**Lecturer:** A Si (100) pair has an n⁺ polysilicon gate on the n-channel device and a p⁺ gate on the p-channel device. Change the p-channel width, then its gate type, then the oxide charge, each time from the matched pair. What happens to the currents?

**Student:** Holes are slower. Why start from symmetry?

**Lecturer:** Because mobility is just a prefactor here. Take Boltzmann statistics, constant mobilities, no recombination, mirrored doping and equal $L$ and $C_{ox}$. Replace $\psi\to-\psi$, $n\leftrightarrow p$, $N_A\leftrightarrow N_D$. Both sides of Poisson's equation change sign, and

$$J_n=q\mu_n(-n\psi'+V_tn')\;\to\;J_p=-\frac{\mu_p}{\mu_n}J_n .$$

With voltages relative to the body, current positive into the drain and $U=V_G-V_{FB}$,

$$I_p(U,V_D,V_S)=-\frac{\mu_pW_p}{\mu_nW_n}\,I_n(-U,-V_D,-V_S).$$

Matching needs $W_p/W_n=\mu_n/\mu_p$.

**Student:** And the size of $I_n$?

**Lecturer:** Assume strong inversion, a gradual channel and drift current, with $V_S=0$. Integrating the channel charge over $V$ from 0 to $V_D$ gives

$$I_n=\beta\left[\left(U-2\phi_F-\tfrac{V_D}{2}\right)V_D-\tfrac{2\gamma}{3}\left((2\phi_F+V_D)^{3/2}-(2\phi_F)^{3/2}\right)\right],$$

where $\beta=\mu_nC_{ox}W_n/L$, $\phi_F=V_t\ln(N/n_i)$ and $\gamma=\sqrt{2\varepsilon_sqN}/C_{ox}$. So $\Delta I_n=\beta V_D\,\Delta U$.

Assumed model values:

- body doping $N$ = 3 × 10¹⁷ cm⁻³, $n_i$ = 10¹⁰ cm⁻³
- oxide 5 nm thick, relative permittivity 4
- mobilities 400 and 160 cm²/(V s), $W_n/L$ = 10

Compiled values for Si at 300 K are a gap of 1.12 eV (Wing 2021) and a dielectric constant of 11.7 (Ioffe Institute). Gate and drain sit at 2 V and 0.1 V, both negated for the p-channel device.

With gate Fermi levels at the band edges, the intrinsic level at midgap and no oxide charge, $V_{FB}=\mp(E_g/2q+\phi_F)$, upper sign for the n-channel device. The matched pair carries ±0.463 mA.

**Change 1: $W_p=W_n$**

**Student:** $|I_p|$ falls by the mobility ratio.

**Lecturer:** Yes, to 0.185 mA. $I_n$ stays.

**Change 2: n⁺ gate on the p-channel device**

**Student:** Its $V_{FB}$ moves by $-E_g/q$. The gate bias is negative too, so they reinforce each other.

**Lecturer:** They would if they added. The drive is $V_G-V_{FB}$, so a more negative $V_{FB}$ weakens it. $|U|$ drops by $E_g/q$ and $|I_p|$ by $\beta V_DE_g/q$, with $V_D$ the n-channel value. That is 0.317 mA, leaving 0.145 mA.

**Student:** Then the symmetry is broken.

**Lecturer:** Not at equal and opposite $U$. It fails at equal and opposite $V_G$, because the flat-band voltages are no longer opposite.

The n⁺ gate lowers the p-channel line without changing its slope, while equal widths make it flatter, so the two altered lines cross at 2.23 V and equal widths cost more current beyond that. Plotted are the current magnitudes against $|V_G|$, with $|V_D|$ held at 0.1 V and no oxide charge.

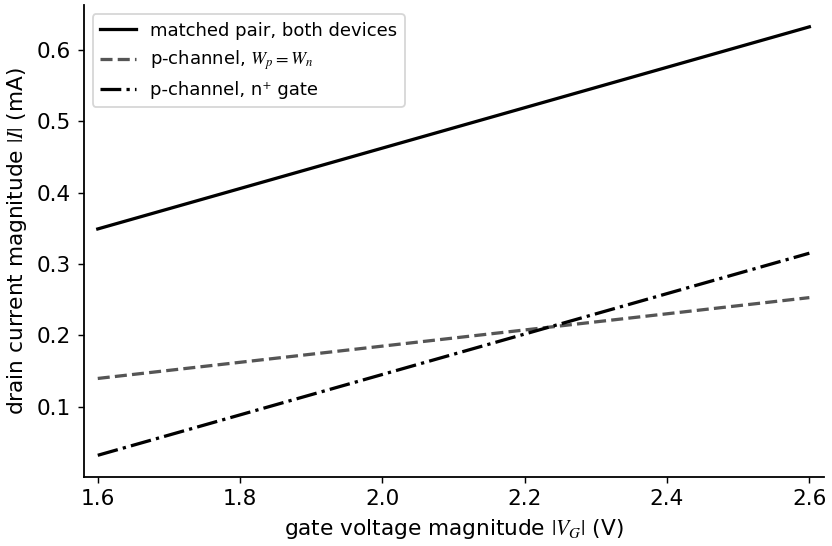

**Change 3: positive interface charge, 2 × 10¹¹ cm⁻², in both oxides**

**Student:** Same charge, same shift. Surely the match survives?

**Lecturer:** Conjugation would demand negative charge in one of them. Both $V_{FB}$ move by $-qN_f/C_{ox}$, or −45.2 mV. That raises $U$ for the n-channel device and lowers $|U|$ for the p-channel device.

**Student:** So $I_n$ rises and $|I_p|$ falls, equally?

**Lecturer:** Yes, since $\beta$ is matched. Each changes by 0.0128 mA, to 0.475 mA and 0.450 mA.